# The phosphine pressure that builds in phosphorus fastest

Dear colleague,

When phosphine is added to a polysilicon deposition, two quantities move in opposite directions in the model below: the phosphorus concentration of the film rises and the growth rate falls. Their product is the number of phosphorus atoms built into the film per unit area and time. It has one maximum, at the phosphine pressure $p^*=1/(nK)$, where $K$ is the adsorption constant of phosphorus and $n$ the number of free sites that the growth step needs. I derive this first, then express $K$ through adsorption and desorption, and finally put in numbers for a hot deposition.

## Premises and conventions

Let $\theta$ be the fraction of surface sites occupied by phosphorus, and let $p$ be the phosphine partial pressure at the growing surface. I assume the following.

1. The surface is in a steady state. Phosphine adsorbs on one free site, and phosphorus leaves by a first-order step that frees one site. Other adsorbates are left out of the site balance.
2. The phosphorus concentration in the film, in atoms per volume, is proportional to coverage: $C=C_s\theta$.
3. The growth rate, in thickness per time, is $G=G_0(1-\theta)^n$ with $n>0$. For integer $n$ this describes a step that needs $n$ free sites, with the sites occupied independently of one another, so that the probability of finding all $n$ free is $(1-\theta)^n$.
4. Temperature, silane pressure and the other deposition conditions stay fixed while $p$ varies. The quantities $C_s$, $G_0$, $n$ and $K$ are then constants.

At first I also neglect the phosphorus removed from the surface by burial in the film. That loss is restored further down.

## Coverage and flux

Let $k_a p(1-\theta)$ be the adsorption rate per site and $k_d\theta$ the desorption rate per site. In the steady state they are equal:

$$k_a p(1-\theta)=k_d\theta .$$

With $K=k_a/k_d$, this gives

$$\frac{\theta}{1-\theta}=Kp,\qquad \theta=\frac{Kp}{1+Kp},\qquad 1-\theta=\frac{1}{1+Kp}.$$

During a time $dt$, an area $A$ of film gains the volume $AG\,dt$, which contains $CAG\,dt$ phosphorus atoms. The incorporated flux is therefore

$$J=CG=C_sG_0\,\theta(1-\theta)^n=C_sG_0\,\frac{Kp}{(1+Kp)^{n+1}} .$$

## The maximum

Differentiate $J$ with respect to coverage, using the product rule:

$$\frac{dJ}{d\theta}=C_sG_0\left[(1-\theta)^n-n\theta(1-\theta)^{n-1}\right]
=C_sG_0(1-\theta)^{n-1}\left[1-(n+1)\theta\right].$$

For $0<\theta<1$ the factor in front of the last bracket is positive, so the bracket fixes the sign. It is positive below $\theta=1/(n+1)$ and negative above it. The flux thus rises up to

$$\theta^*=\frac{1}{n+1}$$

and falls beyond it. This is the single maximum over all coverages between 0 and 1.

To turn the coverage into a pressure, insert it in $Kp=\theta/(1-\theta)$:

$$Kp^*=\frac{1/(n+1)}{n/(n+1)}=\frac1n,\qquad\text{so}\qquad p^*=\frac{1}{nK}.$$

Because $d\theta/dp=K/(1+Kp)^2>0$, each pressure belongs to one coverage and the maximum in $\theta$ is also the maximum in $p$. At this point

$$C^*=\frac{C_s}{n+1},\qquad G^*=G_0\left(\frac{n}{n+1}\right)^n,\qquad J^*=C_sG_0\,\frac{n^n}{(n+1)^{n+1}} .$$

The concentration has no maximum there. Since $C=C_s\theta$ and $\theta$ increases with $p$, the concentration continues to rise above $p^*$.

## Why the two effects balance there

Logarithmic slopes show the competition directly. From the expressions for $\theta$ and $1-\theta$,

$$\frac{d\ln C}{d\ln p}=1-\frac{Kp}{1+Kp}=1-\theta,\qquad
\frac{d\ln G}{d\ln p}=-n\,\frac{Kp}{1+Kp}=-n\theta .$$

The first slope is the fractional gain in concentration per fractional increase in pressure. The second is the corresponding loss in growth rate. Their sum is

$$\frac{d\ln J}{d\ln p}=1-(n+1)\theta .$$

At low coverage the sum tends to $1$, and the flux is proportional to pressure. As $\theta$ tends to 1 the sum tends to $-n$, and the flux falls as $p^{-n}$. At $\theta^*$ the gain and the loss are equal in size, each being $n/(n+1)$.

This has a consequence for uniformity. If the phosphine pressure varies slightly along the reactor around $p^*$, concentration and growth rate both vary to first order, but their product does not. The second logarithmic derivative is

$$\frac{d^2\ln J}{d(\ln p)^2}=-(n+1)\frac{d\theta}{d\ln p}=-(n+1)\theta(1-\theta),$$

which equals $-n/(n+1)$ at the maximum. Hence, to second order in $\ln(p/p^*)$,

$$\ln\frac{J}{J^*}=-\frac{n}{2(n+1)}\left(\ln\frac{p}{p^*}\right)^2 .$$

For larger departures, set $x=p/p^*$, so that $Kp=x/n$. Dividing $J$ by $J^*$ gives the full curve:

$$\frac{J}{J^*}=x\left(\frac{n+1}{n+x}\right)^{n+1}.$$

The quantity you hold fixed in a run decides whether this maximum matters. For a fixed deposition time $t$, the phosphorus dose per area is $Jt$ and peaks at $p^*$. For a fixed film thickness $d$, the dose is $Cd$ and keeps rising with $p$, while the time needed, $d/G$, grows as well.

## How desorption moves the optimum

The coverage $\theta^*$ depends on $n$ alone. Temperature enters the optimum pressure through $K$, which needs a model for the two rate constants.

Treat the phosphine next to the surface as an ideal gas with a Maxwell distribution at the surface temperature $T$. Its number density is $p/(k_BT)$, and its molecules have mass $m$. The flux onto the surface is the density times the mean of the velocity component toward the surface, counted over positive values:

$$\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv
=\frac{p}{k_BT}\sqrt{\frac{k_BT}{2\pi m}}=\frac{p}{\sqrt{2\pi mk_BT}} .$$

Let a fraction $s_0(1-\theta)$ of the arriving molecules stick, with $s_0$ independent of temperature, and let there be $N_s$ sites per area. Dividing the adsorbed flux by $N_s$ gives the rate per site, so

$$k_a=\frac{s_0}{N_s\sqrt{2\pi mk_BT}} .$$

For desorption take the Arrhenius form $k_d=\nu e^{-E_d/(k_BT)}$, with constant $\nu$ and $E_d>0$. The adsorption constant is then

$$K=\frac{s_0}{\nu N_s\sqrt{2\pi mk_BT}}\;e^{E_d/(k_BT)} .$$

Taking the logarithm and differentiating,

$$\frac{d\ln K}{dT}=-\frac1T\left(\frac12+\frac{E_d}{k_BT}\right)<0 .$$

A hotter surface therefore has a smaller $K$. If $n$ does not change with temperature, $p^*=1/(nK)$ increases by the same factor by which $K$ decreases. More phosphine is needed to hold the same optimum coverage against faster desorption.

## Restoring the loss by burial

Each phosphorus atom built into the film leaves the surface layer. The number lost per site and time is $J/N_s$, so the complete steady-state balance reads

$$k_ap(1-\theta)=k_d\theta+\frac{C_sG_0}{N_s}\,\theta(1-\theta)^n .$$

The function $J(\theta)$ is unchanged, and its maximum remains at $\theta^*=1/(n+1)$. What changes is the pressure that holds this coverage. Define the ratio of burial to desorption at the optimum,

$$\beta=\frac{J^*}{N_sk_d\theta^*}=b\left(\frac{n}{n+1}\right)^n,\qquad b=\frac{C_sG_0}{N_sk_d}.$$

At $\theta^*$ the right side of the balance is $k_d\theta^*(1+\beta)$. Dividing by $k_a(1-\theta^*)$ and using $\theta^*/(1-\theta^*)=1/n$ gives

$$p^*_{\text{burial}}=\frac{1+\beta}{nK}.$$

The simple result is recovered when $\beta$ tends to zero. In a given case, $\beta$ is the fractional correction to the pressure.

## Numerical illustration: polysilicon at 700 °C

Take a model polysilicon deposition at 700 °C, or 973.15 K with 0 °C at 273.15 K, and a phosphine mass of 34 amu. The other parameters are assumed:

- growth order $n=$ 2
- sticking factor $s_0=$ 0.01
- site density $N_s=$ 7 × 10¹⁴ cm⁻²
- desorption prefactor $\nu=$ 10¹³ s⁻¹
- desorption energy $E_d=$ 2.4 eV
- concentration constant $C_s=$ 10²¹ cm⁻³
- growth rate without phosphine $G_0=$ 0.3 nm/s

The results below belong to this model.

The rate constants are $k_a=$ 20.7 Pa⁻¹ s⁻¹ and $k_d=$ 3.72 s⁻¹. Their ratio is $K=$ 5.56 Pa⁻¹, and the optimum pressure without burial is

$p^*=1/(nK)=$ 0.0899 Pa.

The table follows the model through a quarter of this pressure, the optimum, and four times the optimum.

| $p/p^*$ | $p$ (Pa) | $\theta$ | $C$ (cm⁻³) | $G$ (nm/s) | $J$ (cm⁻² s⁻¹) |
|---|---|---|---|---|---|
| 1/4 | 0.0225 | 0.111 | 1.11 × 10²⁰ | 0.237 | 2.63 × 10¹² |
| 1 | 0.0899 | 0.333 | 3.33 × 10²⁰ | 0.133 | 4.44 × 10¹² |
| 4 | 0.360 | 0.667 | 6.67 × 10²⁰ | 0.0333 | 2.22 × 10¹² |

From the second row to the third the concentration doubles, while the growth rate falls to a quarter. The flux is therefore halved.

While the concentration $C/C_s$ rises steadily with phosphine pressure and the growth rate $G/G_0$ falls, the flux $J/J^*$ passes through a single maximum at $p^*=$ 0.0899 Pa. The curves are drawn without burial at 700 °C, with $n=$ 2 and the other parameters as listed above.

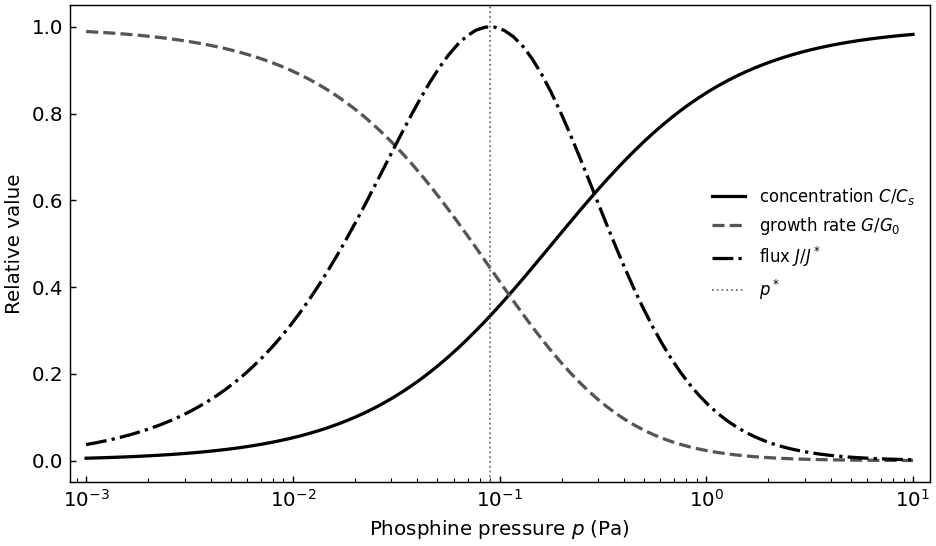

The lower half-height point follows from the same curve. With $n=2$, the condition $J/J^*=1/2$ becomes $54x=(2+x)^3$, or

$$(x-4)(x^2+10x-2)=0 .$$

Its positive roots are $x=4$ and $x=3\sqrt3-5$. The flux thus stays at or above half its maximum from 0.0176 Pa to 0.360 Pa.

Near the optimum the response is much flatter. A pressure 10 percent above $p^*$ raises the concentration by 6.45 percent and lowers the growth rate by 6.35 percent. The flux falls by 0.305 percent.

Now include burial. Here $b=$ 0.0115, and $\beta=$ 0.00512. For $n=2$ the complete balance can be written as

$$Kp=\frac{\theta}{1-\theta}+b\,\theta(1-\theta),\qquad
\frac{d(Kp)}{d\theta}=\frac{1}{(1-\theta)^2}+b(1-2\theta)>1-b .$$

Since $b<1$, pressure still increases with coverage, and each pressure has one steady state. The corrected optimum is 0.09040 Pa, compared with 0.08994 Pa without burial, a shift of 0.512 percent.

Finally, compare the adsorption constant with its value at 600 °C for the same assumed parameters. There $K$ is 156 Pa⁻¹, which is 28.0 times its value at 700 °C. The pressure $1/(nK)$ accordingly rises from 0.00321 Pa at 600 °C to 0.0899 Pa at 700 °C. The target coverage is one third at both temperatures; faster desorption raises the phosphine pressure needed to reach it.